Dear colleague,

After a long free flight, the position distribution of an atom becomes its initial momentum distribution, drawn on the scale $x=pt/m$. I derive this statement below, with a bound on the error you make by using it at a finite time and a ceiling on the density you can find. I then apply these results to rubidium atoms released from an optical lattice.

## Premises and conventions

I use three premises.

1. An atom is a nonrelativistic particle of mass $m$ in $d$ dimensions. At $t=0$ it has a square-integrable wave function $\psi_0(x)$, normalised to one.
2. The trap is switched off instantaneously at $t=0$. For $t>0$ the Hamiltonian is $H=p^2/2m$, so that neither an external force nor another atom acts on the particle.
3. At time $t$ your detector samples the position with probability density $|\psi(x,t)|^2$, according to Born's rule.

Positions and momenta are vectors with $d$ components, and I write $x^2=|x|^2$ and $x^4=|x|^4$. Integrals without limits run over all space. The two norms I need are $\|f\|=(\int|f|^2d^dx)^{1/2}$ and $\|f\|_1=\int|f|\,d^dx$. Angular brackets denote averages in the **initial** state, for example $\langle x^4\rangle=\int x^4|\psi_0|^2d^dx$. You may put the origin anywhere, provided that you use the same origin for the initial cloud and for the image. Complex square roots are principal values, and $i^{d/2}$ means $e^{i\pi d/4}$.

The momentum wave function at release is

$$\phi(p)=(\mathcal F\psi_0)(p)=\frac{1}{(2\pi\hbar)^{d/2}}\int e^{-ip\cdot y/\hbar}\,\psi_0(y)\,d^dy. \tag{1}$$

By Plancherel's theorem $\mathcal F$ is unitary. Hence $|\phi(p)|^2$ is a normalised density, and it is the momentum distribution you want to measure.

Premise 2 can be widened to admit a uniform gravitational acceleration $g$. If $\psi$ solves the free Schrödinger equation, define

$$\psi_g(x,t)=\exp\!\left[\frac{i}{\hbar}\left(mt\,g\cdot x-\frac{mg^2t^3}{6}\right)\right]\psi\!\left(x-\tfrac12gt^2,\,t\right).$$

On substitution, the terms containing $g\cdot\nabla\psi$ and $mg^2t^2/2$ cancel between $i\hbar\,\partial_t\psi_g$ and the kinetic term. What remains is the Schrödinger equation with the potential $-mg\cdot x$. The density is therefore the free density displaced by $gt^2/2$, and every statement below about densities holds if you measure positions from the freely falling origin.

## Step 1. The propagator

In the momentum representation the Schrödinger equation multiplies each component by $e^{-ip^2t/2m\hbar}$. The momentum distribution is thus the same at all times, and

$$\psi(x,t)=\frac{1}{(2\pi\hbar)^{d/2}}\int e^{ip\cdot x/\hbar-ip^2t/2m\hbar}\,\phi(p)\,d^dp. \tag{2}$$

Suppose for the moment that $\|\psi_0\|_1$ is finite. I want to insert (1) into (2) and integrate over $p$ first. To justify the exchange, I include a factor $e^{-\eta p^2/2m\hbar}$ with a time $\eta>0$, and call the resulting function $\psi_\eta$. The double integral now converges absolutely, and Fubini's theorem allows either order.

Each Cartesian component of $p$ gives a Gaussian integral,

$$\int_{-\infty}^{\infty}e^{-\alpha s^2+i\beta s}\,ds=\sqrt{\frac{\pi}{\alpha}}\;e^{-\beta^2/4\alpha},\qquad \operatorname{Re}\alpha>0. \tag{3}$$

Here $\alpha=(\eta+it)/2m\hbar$, and $\beta$ is the corresponding component of $(x-y)/\hbar$. Multiplying the $d$ integrals and the prefactor $(2\pi\hbar)^{-d}$ gives

$$\psi_\eta(x,t)=\left[\frac{m}{2\pi\hbar(\eta+it)}\right]^{d/2}\int\exp\!\left[-\frac{m(x-y)^2}{2\hbar(\eta+it)}\right]\psi_0(y)\,d^dy.$$

Now let $\eta\to0$ at fixed $t>0$. The real part of $1/(\eta+it)$ is positive, so the exponential has modulus at most one and the integrand is bounded by the integrable function $|\psi_0|$. By the dominated convergence theorem, the limit may be taken under the integral at every $x$.

At the same time, Plancherel's theorem gives

$$\|\psi_\eta-\psi\|^2=\int\left(1-e^{-\eta p^2/2m\hbar}\right)^2|\phi|^2\,d^dp,$$

which tends to zero by dominated convergence. A pointwise limit and a limit in norm agree almost everywhere, so

$$\psi(x,t)=\left(\frac{m}{2\pi i\hbar t}\right)^{d/2}\int e^{im(x-y)^2/2\hbar t}\,\psi_0(y)\,d^dy. \tag{4}$$

## Step 2. A ceiling on the amplitude

The exponential in (4) has modulus one, and the modulus of an integral is at most the integral of the modulus. For every $x$ and every $t>0$, therefore,

$$\boxed{\;|\psi(x,t)|\le\left(\frac{m}{2\pi\hbar t}\right)^{d/2}\|\psi_0\|_1.\;} \tag{5}$$

The probability of finding the atom in a fixed region of volume $V$ is then at most $V(m/2\pi\hbar t)^d\|\psi_0\|_1^2$, which tends to zero at least as fast as $t^{-d}$.

The constant in (5) cannot be lowered. Choose a point $x_0$ and a time $t$, and prepare $\psi_0(y)=f(y)\,e^{-im(x_0-y)^2/2\hbar t}$ with $f\ge0$. The two phases in (4) cancel at $x=x_0$, and (5) becomes an equality at that point and time.

## Step 3. Free flight as a Fourier transform

Expand the square in the exponent of (4):

$$\frac{m(x-y)^2}{2\hbar t}=\frac{mx^2}{2\hbar t}-\frac{1}{\hbar}\,\frac{mx}{t}\cdot y+\frac{my^2}{2\hbar t}.$$

The first term does not depend on $y$ and comes out of the integral. The second is the phase of the Fourier transform (1) at the momentum $p=mx/t$. The third I attach to $\psi_0$. With the abbreviation $\kappa=m/2\hbar t$, equation (4) becomes

$$\psi(x,t)=\left(\frac{m}{it}\right)^{d/2}e^{i\kappa x^2}\,\phi_t\!\left(\frac{mx}{t}\right),\qquad \phi_t=\mathcal F\!\left[e^{i\kappa y^2}\psi_0\right]. \tag{6}$$

The factor $(2\pi\hbar)^{-d/2}$ has been absorbed into $\mathcal F$. No term has been dropped: at any time, your image is the rescaled momentum distribution of the state $e^{i\kappa y^2}\psi_0$.

To remove the assumption that $\|\psi_0\|_1$ is finite, define two operators,

$$(Mf)(x)=e^{i\kappa x^2}f(x),\qquad (Sf)(x)=\left(\frac{m}{it}\right)^{d/2}f\!\left(\frac{mx}{t}\right).$$

$M$ is unitary because it multiplies by a phase. $S$ is unitary because it is invertible and the substitution $p=mx/t$, with $d^dp=(m/t)^d\,d^dx$, gives $\|Sf\|=\|f\|$. Equation (6) reads

$$e^{-iHt/\hbar}\,\psi_0=M\,S\,\mathcal F\,M\,\psi_0. \tag{7}$$

Both sides are unitary operators acting on $\psi_0$. They agree on the square-integrable functions that are also integrable, and these form a dense set. Bounded operators that agree on a dense set are equal, so (6) and (7) hold for every state allowed by premise 1.

## Step 4. The long-time limit and its error

As $t$ grows, $\kappa$ tends to zero, and the factor $e^{i\kappa y^2}$ next to $\psi_0$ tends to one at each $y$. I define the asymptotic wave function by omitting that factor:

$$\psi_{\rm as}(x,t)=(MS\mathcal F\psi_0)(x)=\left(\frac{m}{it}\right)^{d/2}e^{imx^2/2\hbar t}\,\phi\!\left(\frac{mx}{t}\right). \tag{8}$$

It is normalised, since it results from unitary operations on $\psi_0$. The outer factor $M$ has to stay: at the position $x=pt/m$ its phase is $p^2t/2m\hbar$, which grows with time.

Subtracting (8) from (7) gives $\psi-\psi_{\rm as}=MS\mathcal F(M-1)\psi_0$. The three leading operators preserve the norm. Using $|e^{i\theta}-1|=2|\sin(\theta/2)|$, I find for the error $\varepsilon(t)=\|\psi-\psi_{\rm as}\|$

$$\varepsilon(t)^2=\|(M-1)\psi_0\|^2=\int4\sin^2\!\left(\frac{my^2}{4\hbar t}\right)|\psi_0(y)|^2\,d^dy. \tag{9}$$

Thus the initial density determines the error, whatever the phase of $\psi_0$.

The integrand in (9) tends to zero at each $y$ and is bounded by the integrable function $4|\psi_0|^2$. Dominated convergence gives, for every normalised initial state,

$$\boxed{\;\lim_{t\to\infty}\|\psi(\cdot,t)-\psi_{\rm as}(\cdot,t)\|=0.\;} \tag{10}$$

For a rate of convergence I add the premise that $\langle x^4\rangle$ is finite. The inequality $|\sin u|\le|u|$ bounds the integrand of (9) by $\kappa^2y^4|\psi_0|^2$. Integrating and taking the square root gives

$$\boxed{\;\varepsilon(t)\le\frac{m\,\langle x^4\rangle^{1/2}}{2\hbar t}.\;} \tag{11}$$

This coefficient cannot be lowered either. Multiply (9) by $t^2$. The new integrand is bounded by $(my^2/2\hbar)^2|\psi_0|^2$ and converges to that function, so $t\,\varepsilon(t)$ tends to $m\langle x^4\rangle^{1/2}/2\hbar$.

## Step 5. From amplitudes to your counts

Suppose you assign the momentum $p=mx/t$ to an atom detected at $x$. By premise 3 and equation (6), the assigned momenta have the density

$$\rho_t(p)=\left(\frac tm\right)^d\left|\psi\!\left(\frac{pt}{m},t\right)\right|^2=|\phi_t(p)|^2.$$

Let $\Delta(t)$ be the largest error this assignment makes in the probability of any momentum region $B$:

$$\Delta(t)=\sup_B\left|\int_B\left(\rho_t-|\phi|^2\right)d^dp\right|.$$

Both densities integrate to one, so the positive and negative parts of their difference have equal weight. The supremum is reached when $B$ is the region where the difference is positive, and hence

$$\Delta=\frac12\int\left|\,|\phi_t|^2-|\phi|^2\right|d^dp.$$

For any constant phase $\gamma$, factoring the difference of squares and using the triangle inequality gives

$$\left|\,|\phi_t|^2-|\phi|^2\right|\le\left|\phi_t-e^{i\gamma}\phi\right|\,\bigl(|\phi_t|+|\phi|\bigr).$$

Integrate this and apply the Cauchy–Schwarz inequality. The second factor has norm at most 2, which cancels the $\tfrac12$. Plancherel's theorem and $|e^{i\theta}-e^{i\gamma}|\le|\theta-\gamma|$ then give

$$\Delta\le\|\phi_t-e^{i\gamma}\phi\|=\left\|\left(e^{i\kappa y^2}-e^{i\gamma}\right)\psi_0\right\|\le\left\langle(\kappa x^2-\gamma)^2\right\rangle^{1/2}. \tag{12}$$

With $\gamma=0$, the first inequality says $\Delta\le\varepsilon$. By (10), for every normalised state,

$$\boxed{\;\lim_{t\to\infty}\int\left|\,|\psi(x,t)|^2-\left(\frac mt\right)^d\left|\phi\!\left(\frac{mx}{t}\right)\right|^2\right|d^dx=0.\;} \tag{13}$$

This is the sense in which time of flight measures momentum: the probabilities of all regions converge, uniformly in the choice of region.

The last member of (12) is smallest for $\gamma=\kappa\langle x^2\rangle$. That choice gives the bound for your counts,

$$\boxed{\;\Delta(t)\le\frac{m}{2\hbar t}\sqrt{\langle x^4\rangle-\langle x^2\rangle^2}.\;} \tag{14}$$

The bound also covers a statistical mixture of states with weights $w_k$. Both densities are then weighted sums, so the triangle inequality gives $\Delta\le\sum_kw_k\Delta_k$. Apply (12) to each state with one common $\gamma$. Since the square root is concave,

$$\sum_kw_k\left\langle(\kappa x^2-\gamma)^2\right\rangle_k^{1/2}\le\Bigl[\sum_kw_k\left\langle(\kappa x^2-\gamma)^2\right\rangle_k\Bigr]^{1/2}.$$

Minimising over $\gamma$ returns (14), with the moments of the mixture.

## Step 6. The Gaussian packet in closed form

The lattice state below is built from Gaussians, so I first solve one of them in $d=1$. Take

$$G(x,0)=(2\pi W^2)^{-1/4}e^{-x^2/4W^2},$$

for which $\langle x^2\rangle=W^2$ and $\langle x^4\rangle=3W^4$. Equations (1) and (3) give

$$\phi(p)=\left(\frac{2W^2}{\pi\hbar^2}\right)^{1/4}e^{-W^2p^2/\hbar^2},$$

so the root-mean-square (rms) momentum is $\hbar/2W$. The time factor in (2) replaces $W^2$ in this exponent by $W^2(1+it/\tau)$, where $\tau=2mW^2/\hbar$. A second use of (3) gives

$$G(x,t)=\frac{(2\pi W^2)^{-1/4}}{\sqrt{1+it/\tau}}\exp\!\left[-\frac{x^2}{4W^2(1+it/\tau)}\right]. \tag{15}$$

The true density and the asymptotic density are both normal distributions. Their rms widths and the ratio of these widths are

$$W_t=W\sqrt{1+\frac{t^2}{\tau^2}},\qquad W_{\rm as}=\frac{\hbar t}{2mW},\qquad r=\frac{W_t}{W_{\rm as}}=\sqrt{1+\frac{\tau^2}{t^2}}. \tag{16}$$

To evaluate (9), write it as $\varepsilon^2=2-2\operatorname{Re}\langle e^{i\kappa x^2}\rangle$. By (3) the average is $(1-2i\kappa W^2)^{-1/2}$, and $2\kappa W^2=\tau/2t$. The error and its bound (11) are therefore

$$\varepsilon=\left[2-2\operatorname{Re}\left(1-\frac{i\tau}{2t}\right)^{-1/2}\right]^{1/2}\le\frac{\sqrt3\,\tau}{4t}. \tag{17}$$

To evaluate $\Delta$, equate the two normal densities. They cross at $|x|=\sqrt2\,z\,W_t$, where $z=[\ln r/(r^2-1)]^{1/2}$. Between the crossings the narrower density is the larger and holds the probability $\operatorname{erf}(rz)$, while the wider holds $\operatorname{erf}(z)$. The error in the counts and its bound (14) are thus

$$\Delta=\operatorname{erf}(rz)-\operatorname{erf}(z)\le\frac{\sqrt2\,\tau}{4t}. \tag{18}$$

Finally, multiplying the initial packet by $e^{iqx/\hbar}$ shifts $\phi$ by $q$. Shifting the integration variable in (2) shows that this packet evolves into $e^{i(qx-q^2t/2m)/\hbar}\,G(x-qt/m,t)$. It has the same width as before and moves with velocity $q/m$.

## Rubidium released from a lattice

Take $^{87}$Rb atoms of mass 86.909 amu, released from a lattice of period $a$ = 532 nm and imaged after $t$ = 20 ms. I assume that the state is a product of a function of the coordinate $x$ along the lattice and a transverse function. Free evolution preserves this product, so the image integrated over the transverse directions obeys the formulas with $d=1$.

As a model, I take a phase-coherent row of Gaussian site functions under a Gaussian envelope:

$$\psi_0(x)\propto G(x,0)\sum_{n=-\infty}^{\infty}e^{-(x-na)^2/4\sigma^2}.$$

I assume a site width $\sigma$ = 60 nm and compare two assumed envelope widths: $W$ = 1 µm, the narrow cloud, and $W$ = 5 µm, the wide cloud. The results that depend on these widths belong to the model.

The sum over sites has period $a$. By (3), its $j$th Fourier coefficient is $(2\sqrt\pi\,\sigma/a)\,e^{-(2\pi j\sigma/a)^2}$. The state is therefore a sum of moving Gaussian packets, the diffraction orders:

$$\psi_0(x)=\sum_jb_j\,G(x,0)\,e^{2\pi ijx/a},\qquad b_j\propto e^{-(2\pi j\sigma/a)^2}.$$

Order $j$ carries the mean momentum $2\pi\hbar j/a$. By Step 6 it arrives centred on $x=jD$, with the spacing $D=2\pi\hbar t/ma$ = 173 µm.

The overlap of orders $j$ and $l$ in the image is again a Gaussian integral:

$$\int|G(x-jD,t)|\,|G(x-lD,t)|\,dx=e^{-(j-l)^2\Lambda},\qquad \Lambda=\frac{D^2}{8W_t^2}=\frac{2\pi^2W^2}{a^2r^2}.$$

The cross terms in the norm and in the asymptotic density carry the same exponential with $r^2$ replaced by 1. So do those in the moments, multiplied by a polynomial in $(j-l)W/a$. In $\langle e^{i\kappa x^2}\rangle$, $r^2$ is replaced by $1+\tau^2/4t^2$. Each replacement makes the exponential smaller. For both clouds $e^{-\Lambda}$ is at most about 1.9 × 10⁻³⁰, and I drop the terms that contain such a factor.

Normalisation then requires $\sum_jb_j^2=1$, and your image is

$$|\psi(x,t)|^2=\sum_j\frac{b_j^2}{\sqrt{2\pi}\,W_t}\exp\!\left[-\frac{(x-jD)^2}{2W_t^2}\right]. \tag{19}$$

The asymptotic density is the same sum with $W_{\rm as}$ in place of $W_t$. Because the orders are separate and their weights add to one, (17) and (18) hold for the whole lattice state.

Since $\psi_0$ is positive, $\|\psi_0\|_1=\int\psi_0\,dx=b_0(8\pi W^2)^{1/4}$, where the terms $j\ne0$ carry $e^{-4\pi^2j^2W^2/a^2}$ and are dropped likewise. The square of (5) then limits the density to $b_0^2/(\sqrt{2\pi}\,W_{\rm as})$. The central peak of (19) lies below this ceiling by the factor $r$.

| Quantity | Narrow cloud | Wide cloud |
|---|---|---|
| Envelope width $W$ (µm) | 1 | 5 |
| Spreading time $\tau$ (ms) | 2.74 | 68.4 |
| Asymptotic width of an order, $W_{\rm as}$ (µm) | 7.31 | 1.46 |
| True width of an order, $W_t$ (µm) | 7.38 | 5.21 |
| Overlap exponent $\Lambda$ | 68.5 | 137 |
| Error in norm, $\varepsilon$ | 0.0592 | 0.876 |
| Bound (11) on $\varepsilon$ | 0.0593 | 1.48 |
| Error in the counts, $\Delta$ | 0.00449 | 0.544 |
| Bound (14) on $\Delta$ | 0.0484 | 1.21 |
| Central probability density (µm⁻¹) | 0.0306 | 0.0433 |
| Ceiling from (5) (µm⁻¹) | 0.0309 | 0.154 |

For the narrow cloud the flight is longer than $\tau$. From the initial moments alone, (14) guarantees the probability of every momentum region to within 0.0484, and the closed form (18) puts the largest error at 0.00449.

For the wide cloud the flight is shorter than $\tau$. The bound (14) exceeds one and guarantees nothing, and the actual error is 0.544. Each order is still 1.04 times as wide as the initial envelope. If you converted its width to momentum through $p=mx/t$, you would overstate the true rms width $\hbar/2W$ by the factor $r$ = 3.56. For (14) to guarantee $\Delta\le$ 0.05, the wide cloud needs a flight of 484 ms, against 19.4 ms for the narrow one.

Step 6 gives both errors as functions of $t/\tau$ alone, so one plot serves both clouds: it shows $\varepsilon$ and $\Delta$ from (17) and (18) with their bounds, and marks the flight of 20 ms at $t/\tau$ = 0.292 for the wide cloud and 7.31 for the narrow one. For flights much shorter than $\tau$, both errors are of order one and the bounds guarantee nothing. For flights longer than $\tau$, you see $\varepsilon$ merge with its bound and fall as $1/t$, while $\Delta$ falls faster and drops ever further below its own bound.

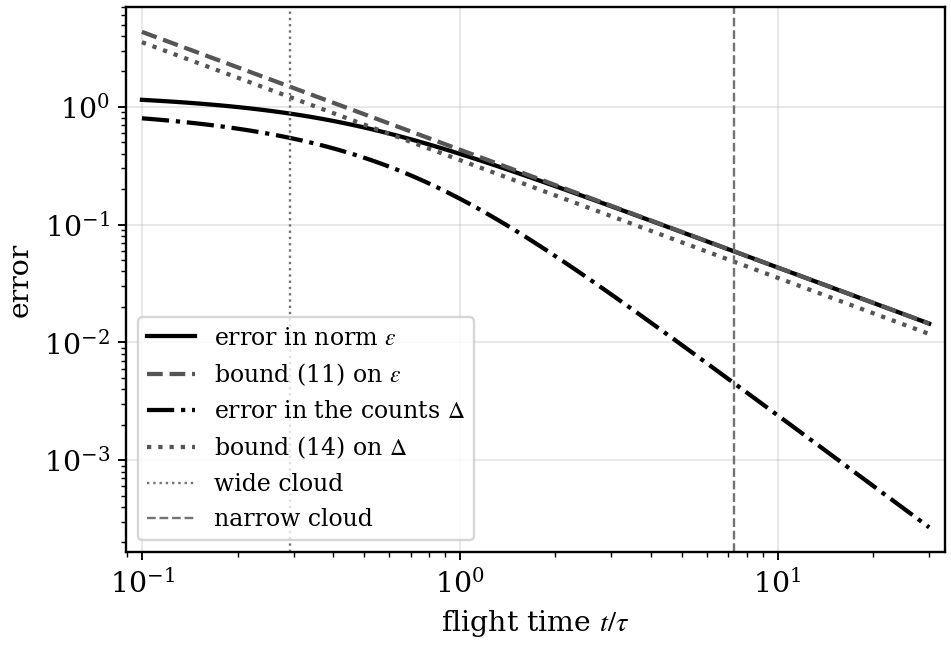

The populations of the orders are a different matter. Count the atoms in windows of width $D$ centred on the points $jD$. By (19), the fraction of an order that falls outside its own window is $\operatorname{erfc}\sqrt\Lambda$, which is less than $e^{-\Lambda}$. The windows therefore return the momentum weights $b_j^2$: 0.565 for the central order, 0.207 for each first order and 0.0102 for each second order. After 20 ms you can read these weights from the image of either cloud, while the width of an order gives its momentum spread with an excess of 0.93 percent for the narrow cloud and 256 percent for the wide one.

With best regards